QUESTION: How long is the open part of two capacitor pillars stuck together at the top?

Two neighbouring metal pillars of a DRAM capacitor array stand upright and are clamped at the base. Each has bending stiffness EI and height L, and the clear gap between them is g. After a wet clean and drying, their upper parts lie flat against each other, held by an adhesion energy w per length of contact. The lower parts stay apart over a length s measured from the base.

I was told that s⁴ = 9EIg²/w, and that pillars shorter than s cannot remain stuck in this way. Where does the 9 come from? I would like two derivations that do not lean on each other. My pillars are solid and round, with a diameter of 20 nm, a gap of 15 nm and w = 3 × 10⁻¹⁰ J/m.

ANSWER

Both statements follow from beam theory. The first derivation below minimises an energy. The second uses the balance of forces and a quantity that is constant along the pillar.

Conventions: z is the height above the base, and a prime means d/dz. The deflection y(z) of a pillar is counted positive towards its partner. EI is one symbol, Young's modulus times the second moment of area. The energy w is the work needed to separate one unit length of contact. Slopes are small, so the curvature is y″ and the bending energy per length is ½EI y″².

DERIVATION 1: MINIMUM OF THE ENERGY

Step 1. Both pillars bend equally.

Let the contact begin at a trial height x, and let the two deflections be y₁ and y₂. Write y₁ = u + v and y₂ = u − v. The bending energy of the pair is

    ½EI ∫ (y₁″² + y₂″²) dz = EI ∫ (u″² + v″²) dz.

Contact requires y₁ + y₂ = g, that is u = g/2, for z ≥ x. This restricts u alone, so the energy is lowest for v = 0. Each pillar then deflects by g/2 and is straight and upright in the contact.

Step 2. The shape of the open part.

A kink would cost infinite bending energy, so the slope is continuous at x. The open part therefore satisfies

    y(0) = 0,  y′(0) = 0,  y(x) = g/2,  y′(x) = 0.

With no load between base and contact, y⁗ = 0. The cubic that meets the four conditions is

    y = (g/2)(3ζ² − 2ζ³),  ζ = z/x.

It has the lowest energy for this x. To see this, add any η(z) whose value and slope vanish at both ends. Two integrations by parts turn the cross term EI ∫ y″η″ dz into EI ∫ y⁗η dz = 0, and what remains is the added energy ½EI ∫ η″² dz ≥ 0.

Step 3. The bending energy.

From the cubic, y″ = (3g/x²)(1 − 2ζ). Since ∫₀¹ (1 − 2ζ)² dζ = 1/3, the two pillars together store

    2 · ½EI · (9g²/x⁴) · (x/3) = 3EIg²/x³.

Step 4. The position of the contact edge.

Measure energy from the state in which both pillars stand free. The contact has length L − x, so

    U(x) = 3EIg²/x³ − w(L − x),
    dU/dx = w − 9EIg²/x⁴.

The derivative vanishes at x = s with

    s⁴ = 9EIg²/w.

The second derivative, 36EIg²/x⁵, is positive, so this is a minimum. The 9 is the 3 of the bending energy times the exponent 3 of 1/x³.

Step 5. Short pillars.

For every x < s, dU/dx is negative: the energy falls as the contact edge moves up. If L < s, this holds at every possible edge position, and the contact opens up to the tips. No flat contact remains.

For L > s the energy of the stuck state is found by putting 3EIg²/s³ = ws/3 into U:

    U(s) = w(4s/3 − L).

So for s < L < 4s/3 the stuck state is a minimum with respect to the edge position, yet it lies higher in energy than two free pillars. For L > 4s/3 it lies lower.

DERIVATION 2: FORCES AND A CONSTANT ALONG THE PILLAR

Here no contact edge is shifted and no energy is minimised. The adhesion is a force of short range ρ < g, and ρ goes to zero at the end.

Step 1. The force law.

Take two pillars that bend as mirror images. Their separation is Δ = g − 2y, with Δ = 0 at the distance where the attraction turns into repulsion. Let the interaction energy per length be

    φ(Δ) = −w(1 − Δ²/ρ²)  for Δ ≤ ρ,
    φ(Δ) = 0              for Δ ≥ ρ.

Separating the surfaces from Δ = 0 costs w per length, as required. Each pillar is pulled towards the other with the force dφ/dΔ per length, so the balance of forces on it reads

    EI y⁗ = dφ/dΔ.

Step 2. The constant.

Multiply by 2y′. Because Δ′ = −2y′, the right side becomes −dφ/dz. On the left, y′y⁗ is the derivative of y′y‴ − ½y″². Hence

    J = 2EI y′y‴ − EI y″² + φ

does not change along the pillar. It is also continuous where Δ = ρ, since φ is continuous there and a finite load leaves y′, y″ and y‴ continuous.

Step 3. The curvature at the base.

Deep in the contact the pillar is straight and Δ = 0, so J = −w. At the clamped base y′ = 0 and φ = 0, so J = −EI κ₀², where κ₀ = y″(0). Equating the two gives

    κ₀ = √(w/EI),

with the positive root because the pillar bends towards its partner. The adhesion thus fixes the bending moment at the base, EI κ₀ = √(w EI), whatever the gap.

Step 4. The open part.

Let s be the height where Δ reaches ρ. Below it there is no load, so with a constant b

    y = κ₀z²/2 − bz³/6,
    Δ = g − κ₀z² + bz³/3.

Step 5. The contact part.

Above s the balance of forces becomes

    Δ⁗ = −4Δ/d⁴,  d⁴ = EIρ²/w,  hence d² = ρ/κ₀.

Two of its four solutions grow with z and two decay. As ρ → 0, d → 0 as well, so any fixed contact length becomes many times d and the decaying solutions remain. These are e^(−z/d) cos(z/d) and e^(−z/d) sin(z/d), and both obey

    d²Δ″ + 2dΔ′ + 2Δ = 0.

Step 6. Joining the parts.

At z = s the open part gives Δ″ = −2κ₀ + 2bs and Δ′ = −2κ₀s + bs², while Δ = ρ = κ₀d². Put these into the last relation. The terms ∓2κ₀d² cancel, and division by 2sd leaves

    bd + bs − 2κ₀ = 0,  so b = 2κ₀/(s + d).

The derivative of the relation, which ensures that Δ‴ is continuous too, is satisfied by the same b. The condition Δ(s) = ρ now reads

    g − κ₀s² + 2κ₀s³/[3(s + d)] = κ₀d².

Step 7. Short range.

For d → 0 this becomes g = κ₀s²/3. With κ₀ from step 3,

    s² = 3g/κ₀ = 3g√(EI/w),
    s⁴ = 9EIg²/w.

This is the same result. Here the 9 is the square of a 3 that comes from the cubic shape. An equilibrium with a flat contact must have its edge at this height, so a pillar with L < s has no such equilibrium.

NUMBERS FOR YOUR PILLARS

For a solid round pillar of diameter D, I = πD⁴/64. I treat yours as model metal pillars with an assumed Young's modulus of 400 GPa. The results belong to this model. They are

    EI = 3.14 × 10⁻²¹ N m²
    s = 382 nm
    4s/3 = 509 nm

The steepest slope occurs halfway up the open part and is 3g/(4s) = 0.0295, which is small compared with 1, as the derivations require.

Three heights show the three cases:

    L = 300 nm: shorter than s. No flat contact can remain.

    L = 450 nm: between s and 4s/3. The contact can remain, with an energy 110 eV above that of two free pillars.

    L = 600 nm: longer than 4s/3. The contact can remain, and U(s) = −171 eV, below the free state.

Which of the three cases applies if the gap is different? The plot shows s and 4s/3 against g for a diameter of 20 nm, a Young's modulus of 400 GPa and w = 3 × 10⁻¹⁰ J/m, with the three heights above marked at g = 15 nm. Below the lower curve no flat contact can remain; between the curves it can remain but lies higher in energy than two free pillars, and above the upper curve it lies lower.

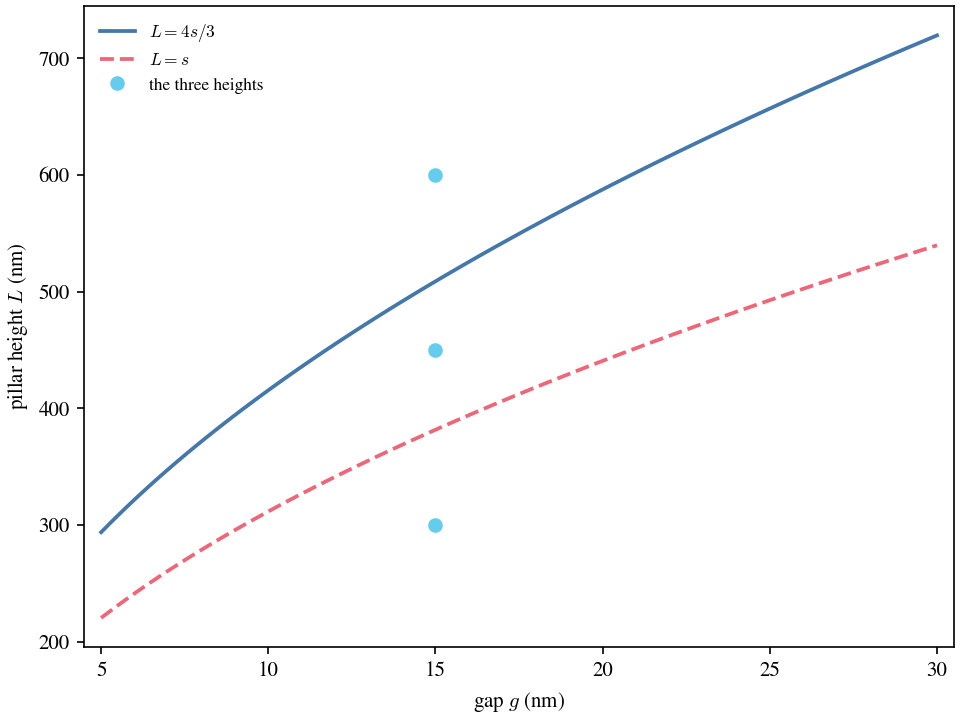

WHAT EACH ROUTE ASSUMES

Both routes assume:

- linear elastic pillars with the same, uniform EI;
- rigid clamping at the base;
- small slopes, and bending as the sole elastic energy;
- motion in the plane that contains both pillars;
- no liquid left, and no load other than adhesion;
- a flat contact that reaches from s to the tips.

A state in which the tips alone touch, with tilted ends, violates the last premise, so the result does not rule it out.

Derivation 1 also assumes a sharp contact edge that can move both ways, with the same w gained on closing and spent on opening. It does not need the force law between the surfaces. It proves equal bending of the two pillars, and it shows that the equilibrium is a minimum with respect to the edge position.

Derivation 2 also assumes mirror symmetry, a force that depends on the local separation alone, the parabolic energy well of step 1, and a range that goes to zero at fixed w. It does not need a rule for moving the edge. It yields the equilibrium but not its stability.